Context radius for a local mask solver: which error am I bounding?

Premises and conventions. I take scalar, coherent, on-axis illumination, a thin mask and an unaberrated, focused circular pupil. Lengths are at wafer scale, and a fully clear mask gives field 1. I write f₀ = NA/λ. The pupil passes all spatial frequencies below f₀ with weight 1, so its transform is the amplitude kernel

h(r) = f₀ J₁(2πf₀r)/r, with ∫h d²r = 1.

The mask consists of square cells of side a and area A = a². Their amplitude transmissions tᵢ are independent, with mean m and standard deviation s. The solver works at the point r = 0, knows every cell within radius R, and fills the rest with the mean m. What it ignores is therefore δᵢ = tᵢ − m beyond R. For cells small against λ/NA the field error is

E = Σ A h(rᵢ) δᵢ, summed over rᵢ > R.

Setting. Dry ArF exposure at λ = 193 nm, a = 30 nm and R = 2 µm. I assume NA = 0.9, and cells that are clear (t = 1) or opaque (t = 0) with equal probability, so m = 1/2 and s = 0.5. Then a f₀ = 0.140 and R f₀ = 9.33.

1. First attempt (WRONG)

I want the rms of E. Each cell deviates by s, so I add the cell contributions by size:

(W1) E_rms = Σ A |h(rᵢ)| s.

I turn the sum into an integral out to the mask's outer radius L. With x = 2πf₀r,

E_rms = s ∫ |J₁(x)| dx, from 2πf₀R to 2πf₀L.

For large x, |J₁(x)| is √(2/(πx)) times the modulus of a sinusoid, whose mean is 2/π. Integrating gives

(W2) E_rms = (8s/π) [√(NA L/λ) − √(NA R/λ)].

With an assumed L of 100 µm this is 23.6, in units of the clear-field amplitude. It grows without bound as L grows, so I conclude that no finite context radius can give a finite rms error on an unbounded mask. That conclusion is wrong.

2. The symptom

If I make L four times larger, (W2) rises from 23.6 to 51.1. I can test this against a ceiling that needs no sum over the kernel's tail.

Take a mask without an edge and average over the position of the cell grid. The random part of the transmission then has a power spectral density of at most s²A. The pupil passes a frequency area πf₀². The variance of the random image field, from all cells near and far, is therefore at most πs²Af₀², and its rms is at most

s f₀ √(πA) = 0.124.

Independent cells add their variances, so the cells beyond R own a part of this total and cannot exceed it. Yet (W2) assigns them 23.6. A second sign is that A has dropped out of (W2), although the ceiling falls as √A when the cells shrink at fixed s.

3. The faulty line

It is (W1). It adds standard deviations where independence calls for adding variances. Squaring the sum E gives the cross terms

A² h(rᵢ) h(rⱼ) ⟨δᵢδⱼ⟩, i ≠ j.

Independence makes each of them zero. (W1) instead gives every δᵢ the magnitude s and the sign of h(rᵢ), so that every cross term is positive.

Three contributions p, q, w with independent random signs show the difference. The mean of (±p ± q ± w)² over all sign choices is p² + q² + w², while (W1) would give (p + q + w)² for positive p, q, w.

So (W1) answers another question. For my two-valued cells it is the worst case: the one arrangement, up to an overall sign, in which all ignored cells push the field the same way. That sum diverges as √L for the coherent Airy kernel, so no finite R bounds the error for every possible unbounded mask. This says nothing against a finite rms over random masks.

4. Mended derivation

With the cross terms gone,

⟨E²⟩ = s²A² Σ h(rᵢ)² = s²A ∫ h² d²r, over r > R,

where small cells let me replace the sum by the integral. Inserting h and x = 2πf₀r,

⟨E²⟩ = 2πs²A f₀² ∫ J₁(x)²/x dx, from X = 2πf₀R to ∞.

From J₀′ = −J₁ and J₁′ = J₀ − J₁/x I get

d/dx [J₀² + J₁²] = −2J₁²/x.

The bracket vanishes at infinity, so the integral is [J₀(X)² + J₁(X)²]/2 and

⟨E²⟩ = πs²A f₀² [J₀(X)² + J₁(X)²].

At R = 0 the bracket is 1 and the ceiling of section 2 returns. For R much larger than λ/NA the bracket tends to 2/(πX) = λ/(π² NA R). Hence

E_rms = s √(A NA/(πλR)).

The squared kernel falls as 1/r³ on average, which beats the area element's growth as r. The kernel's modulus falls as r^(−3/2), which does not. That is why the rms converges and the worst case does not.

5. Size of the error in this setting

The mended formula gives E_rms = 0.0129 of the clear-field amplitude. The form with Bessel functions gives 0.0130, and the two agree within 1%. The wrong answer at L = 100 µm is larger than the mended one by a factor of 1830.

I also check the finite cell width. Averaging h over a square cell gives h + (a²/24)∇²h to second order in a. Far from the centre ∇²h tends to −(2πf₀)²h, so each distant weight shrinks by the fraction

(πf₀a)²/6 = 3.2%.

The rms shrinks by the same fraction.

For the intensity, let E₀ be the real field computed from the known cells and the mean fill. The ignored content changes the intensity by 2E₀E + E². To first order in E the rms intensity error is 2|E₀|E_rms. Where E₀ = 1/2 it equals E_rms numerically, in units of the clear-field intensity.

6. The radius I need

Solving for R at a tolerated rms field error ε,

R = s²A NA/(πλε²).

With an assumed tolerance ε = 0.01 the model needs R = 3.34 µm. Halving ε costs four times the radius and sixteen times the context area. This radius holds for independent cells and an rms criterion; a guarantee for every mask would need a bound on the mask's extent or on the patterns allowed beyond R.

The rms error over random masks falls through the tolerance ε = 0.01 near R = 3.34 µm, while the worst case stays far above it over the whole range shown and drops much less in proportion. Both are plotted against the context radius R, the rms error from the form with Bessel functions and the worst case from (W2) for a mask of outer radius L = 100 µm. Held fixed are λ = 193 nm, NA = 0.9, a = 30 nm and s = 0.5.

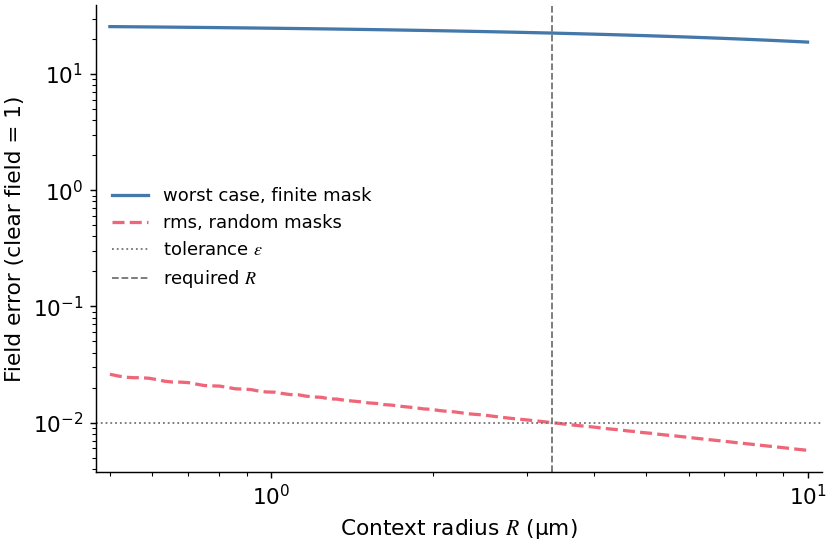

